## Magnetic noise from a sheet of interface spins

### Premises and conventions

SI units are used throughout. Paramagnetic spins lie in the plane $z=0$, and a point probe sits at $(0,0,d)$ with $d>0$. The unit vector $\hat{\mathbf z}$ is the normal of the sheet and points towards the probe. The derivation rests on the following premises.

1. The medium has the permeability $\mu_0$ everywhere, and the field of each spin is that of a static point dipole.
2. Spin $a$ has the quantum number $S$ and the magnetic moment $\mathbf m_a=-g\mu_B\mathbf S_a$, where $\mathbf S_a$ is measured in units of $\hbar$ and $g$ is isotropic.
3. Each spin is unpolarised: its $2S+1$ states are equally populated.
4. Different spins are uncorrelated.
5. The spin positions form a Poisson process of uniform areal density $s$ on an unbounded plane. They are fixed in any one sample.

Angle brackets $\langle\cdot\rangle$ denote the average over spin states at fixed positions. An overline denotes the average over positions. In Steps 1 to 6, the products inside angle brackets are taken at equal times.

### Step 1: the moment of one spin

The equally populated state is invariant under rotations. A rotation by $\pi$ about the $x$ axis leaves $S_x$ unchanged and reverses $S_y$. Hence $\langle S_xS_y\rangle=-\langle S_xS_y\rangle=0$, and the other mixed products vanish in the same way. The same rotation gives $\langle S_y\rangle=\langle S_z\rangle=0$, and a rotation about $z$ gives $\langle S_x\rangle=0$.

Rotational invariance also makes the three squares equal. Their sum is $\langle\mathbf S\cdot\mathbf S\rangle=S(S+1)$, so each equals one third of it. With premise 4 this gives

$$
\langle m_{a,i}\,m_{b,j}\rangle=\delta_{ab}\,\delta_{ij}\,\frac{g^2\mu_B^2\,S(S+1)}{3}. \tag{1}
$$

The sign of the moment has dropped out.

### Step 2: the normal field of one spin

Let $\mathbf r$ run from the spin to the probe, with $r=|\mathbf r|$ and $\mathbf n=\mathbf r/r$. The dipole field at the probe is

$$
\mathbf B=\frac{\mu_0}{4\pi r^3}\left[3(\mathbf m\cdot\mathbf n)\,\mathbf n-\mathbf m\right]. \tag{2}
$$

Its normal component is linear in the moment:

$$
B_z=\frac{\mu_0}{4\pi r^3}\,\mathbf G\cdot\mathbf m,\qquad
\mathbf G=3n_z\mathbf n-\hat{\mathbf z}. \tag{3}
$$

By equation (1), the variance of $\mathbf G\cdot\mathbf m$ is $|\mathbf G|^2$ times the variance of one Cartesian component of the moment. Since $\mathbf n$ and $\hat{\mathbf z}$ are unit vectors,

$$
|\mathbf G|^2=9n_z^2-6n_z^2+1=1+3n_z^2. \tag{4}
$$

A spin at the in-plane distance $\rho$ from the foot of the normal through the probe has $r^2=\rho^2+d^2$ and $n_z=d/r$. It therefore contributes

$$
v(\rho)=\left(\frac{\mu_0}{4\pi}\right)^2\frac{g^2\mu_B^2S(S+1)}{3}\,
\frac{1}{r^6}\left(1+\frac{3d^2}{r^2}\right). \tag{5}
$$

### Step 3: the sum over the sheet

For fixed positions, the factor $\delta_{ab}$ in equation (1) removes all cross terms between spins. The variance of the total normal field is thus a plain sum,

$$
V=\langle B_z^2\rangle=\sum_a v(\rho_a). \tag{6}
$$

Campbell's theorem for a Poisson process turns the position average of this sum into an integral:

$$
\overline V=s\int_0^\infty v(\rho)\,2\pi\rho\,d\rho. \tag{7}
$$

The substitution $u=\rho^2+d^2$, $du=2\rho\,d\rho$, makes the geometrical part elementary:

$$
\int_0^\infty\frac{2\pi\rho}{r^6}\left(1+\frac{3d^2}{r^2}\right)d\rho
=\pi\int_{d^2}^{\infty}\left(\frac1{u^3}+\frac{3d^2}{u^4}\right)du
=\pi\left(\frac1{2d^4}+\frac1{d^4}\right)=\frac{3\pi}{2d^4}. \tag{8}
$$

The factor 3 cancels the one third from the spin average, which leaves

$$
\boxed{\;\overline V=\left(\frac{\mu_0}{4\pi}\right)^2g^2\mu_B^2\,S(S+1)\,\frac{\pi s}{2d^4}\;} \tag{9}
$$

The rms normal field is the square root,

$$
B_{\rm rms}=\sqrt{\overline V}=\frac{\mu_0\,g\mu_B}{4\pi d^2}\sqrt{\frac{\pi s\,S(S+1)}{2}}. \tag{10}
$$

It falls as $1/d^2$ and grows as $\sqrt s$. Doubling the distance divides it by 4. The powers can be read from the sum: one spin gives a variance proportional to $d^{-6}$ at fixed ratio $\rho/d$, while the number of spins at comparable ratios grows as $s d^2$.

### Step 4: which spins contribute

Cutting the integral in equation (8) off at the radius $\rho=R$ gives the fraction of $\overline V$ that comes from the disc below that radius. With $q=d^2/(d^2+R^2)$,

$$
\Phi(R)=1-\frac{q^2}{3}-\frac{2q^3}{3}. \tag{11}
$$

At $R=d$ one has $q=1/2$ and $\Phi=5/6$. Five sixths of the mean variance thus come from a disc of radius $d$, which holds on average

$$
N_d=\pi d^2s \tag{12}
$$

spins.

The fraction $\Phi$ climbs most steeply inside $R=d$ and flattens beyond it, reaching 98 % at $R=2d$. The curve shows equation (11) against the disc radius in units of $d$, so it holds for every probe distance and spin density. The marked lines cross on it at $R=d$, where $\Phi=5/6$.

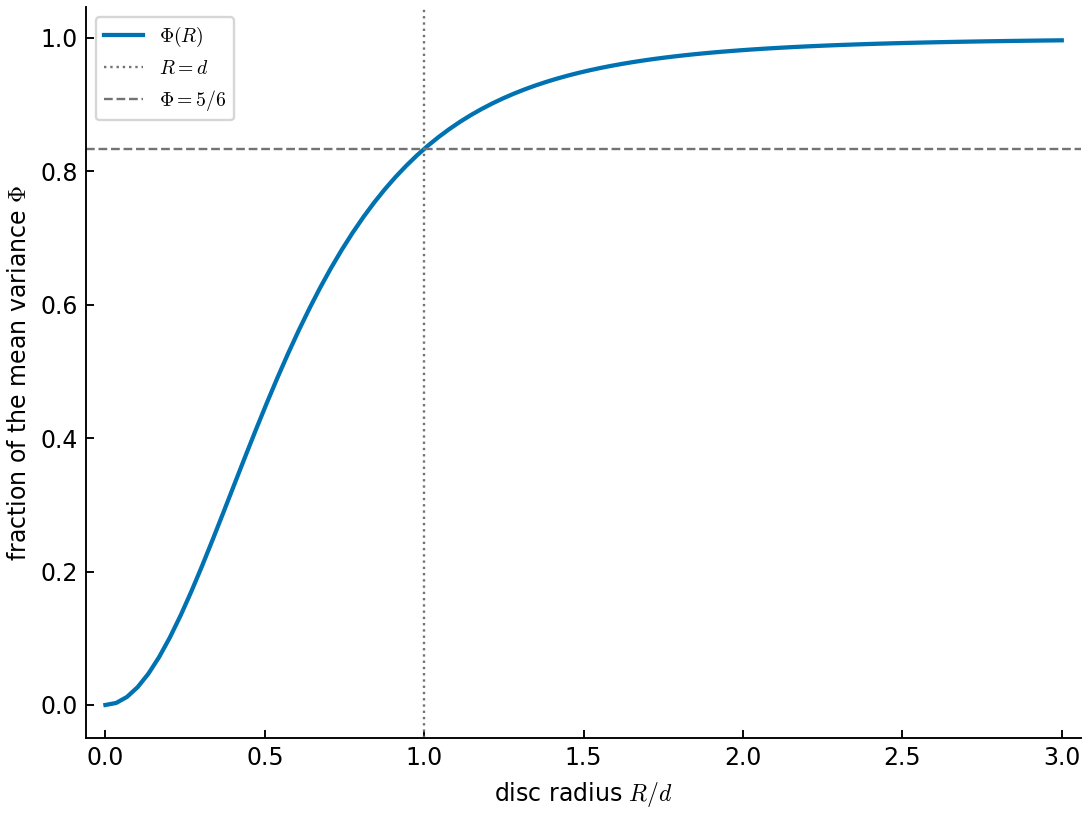

### Step 5: spread between samples

In one sample the positions are fixed, so its variance $V$ differs from $\overline V$. For a Poisson process, the variance of the sum (6) over positions is $s\int v^2\,2\pi\rho\,d\rho$. The substitution used before gives

$$
\int_0^\infty\frac{2\pi\rho}{r^{12}}\left(1+\frac{3d^2}{r^2}\right)^2d\rho
=\frac{\pi}{d^{10}}\left(\frac15+1+\frac97\right)=\frac{87\pi}{35\,d^{10}}. \tag{13}
$$

Division by the square of the mean cancels the magnetic prefactors:

$$
\frac{\overline{V^2}-\overline V^{\,2}}{\overline V^{\,2}}
=\frac{87\pi s}{35\,d^{10}}\left(\frac{2d^4}{3\pi s}\right)^2
=\frac{116}{105\,N_d}. \tag{14}
$$

The relative spread of $V$ between samples therefore falls as $1/\sqrt{N_d}$.

### Step 6: the in-plane field

The field components follow from the moment through the matrix $3n_kn_i-\delta_{ki}$. The sum of its squared elements is $9-6+3=6$, independent of direction. Replacing $1+3n_z^2$ by 6 in the sheet integral gives $6\pi\int_{d^2}^\infty u^{-3}\,du=3\pi/d^4$, twice the value in equation (8). The mean variance of the full field vector is therefore $2\overline V$, and the two in-plane components together carry

$$
\overline{\langle B_x^2+B_y^2\rangle}=\overline V. \tag{15}
$$

### Step 7: from field noise to a frequency spread

Let a bias field $B_0>0$ point along $\hat{\mathbf z}$. The sheet spins precess about it at the frequency

$$
f_L=\frac{g\mu_BB_0}{h}. \tag{16}
$$

One measurement is taken to last many precession periods, so that the contributions of $m_x$ and $m_y$ to the sheet field average out. The component $m_z$ is conserved by the precession. It is treated as a classical random quantity that stays constant during one measurement and is drawn anew for the next. The probe is taken to respond to the sheet field averaged over one measurement, $\mathbf b$, which is the part produced by $m_z$.

By equation (3), one spin contributes to $b_z$ with the factor $G_z=3n_z^2-1$. Replacing $1+3n_z^2$ by $G_z^2$ in the sheet integral gives

$$
\pi\int_{d^2}^{\infty}\left(\frac1{u^3}-\frac{6d^2}{u^4}+\frac{9d^4}{u^5}\right)du
=\frac{\pi}{d^4}\left(\frac12-2+\frac94\right)=\frac{3\pi}{4d^4}, \tag{17}
$$

half the value in equation (8). The in-plane components of $\mathbf b$ have the factors $3n_zn_x$ and $3n_zn_y$, whose squares add up to $9n_z^2(1-n_z^2)$. Their sheet integral is $9\pi(1/3-1/4)/d^4$, which is again $3\pi/(4d^4)$. Hence

$$
\overline{\langle b_z^2\rangle}=\overline{\langle b_x^2+b_y^2\rangle}=\frac{\overline V}{2}. \tag{18}
$$

Let the probe have an isotropic Hamiltonian, so that its transition frequency $f$ depends on the magnitude of the total static field $\mathbf B_{\rm tot}=B_0\hat{\mathbf z}+\mathbf b$ alone. To second order in $\mathbf b$,

$$
|\mathbf B_{\rm tot}|=B_0+b_z+\frac{b_x^2+b_y^2}{2B_0}. \tag{19}
$$

The first-order term contains the normal component alone. The rms frequency spread to this order is

$$
\sigma_f=\left|\frac{df}{dB}\right|\frac{B_{\rm rms}}{\sqrt2}. \tag{20}
$$

By equation (18), the mean of the second-order term in (19) is $\overline V/(4B_0)$. Relative to the rms value $B_{\rm rms}/\sqrt2$ of $b_z$ it amounts to $B_{\rm rms}/(2\sqrt2\,B_0)$.

### Numerical illustration: a bismuth donor below a thermal oxide

A bismuth donor in silicon lies 100 nm below the interface with a thermal oxide. It is modelled as the point probe, and the interface spins as the sheet. The sheet has an assumed density $s=$ 10¹² cm⁻², an assumed spin $S=$ 0.5 and an assumed factor $g=$ 2. The bias field is 5 mT along the normal, and the temperature is 1 K.

The premise of unpolarised spins can be tested first. Independent spins 1/2 in thermal equilibrium have the polarisation $p=\tanh[g\mu_BB_0/(2k_BT)]=$ 0.00336. This lowers the variance of $S_z$ from $1/4$ to $(1-p^2)/4$ and leaves those of $S_x$ and $S_y$ at $1/4$. The variance of $B_z$ about its mean is then lowered by at most the fraction $p^2=$ 1.13 × 10⁻⁵, and the model sets $p=0$.

Equation (10) gives

$$
B_{\rm rms}=\frac{\mu_0\,g\mu_B}{4\pi d^2}\sqrt{\frac{3\pi s}{8}},
$$

which evaluates to 20.1 nT. The disc of radius $d$ that supplies five sixths of the mean variance holds 314 spins on average. By equation (14), the relative standard deviation of $V$ between samples is 5.9 %.

The sheet spins precess at $f_L=$ 140 MHz, so a measurement with an assumed duration of 10 ms spans 1.40 × 10⁶ periods. The part of the normal field that remains after averaging has the rms value $B_{\rm rms}/\sqrt2=$ 14.2 nT.

For a donor transition with an assumed slope $|df/dB|=$ 25 GHz/T at the bias field, equation (20) gives a frequency spread $\sigma_f=$ 356 Hz. The mean second-order term in the field magnitude is 1.42 × 10⁻⁶ times $B_{\rm rms}/\sqrt2$. The frequency spread and this ratio belong to the model sheet and scale with its assumed density as $\sqrt s$.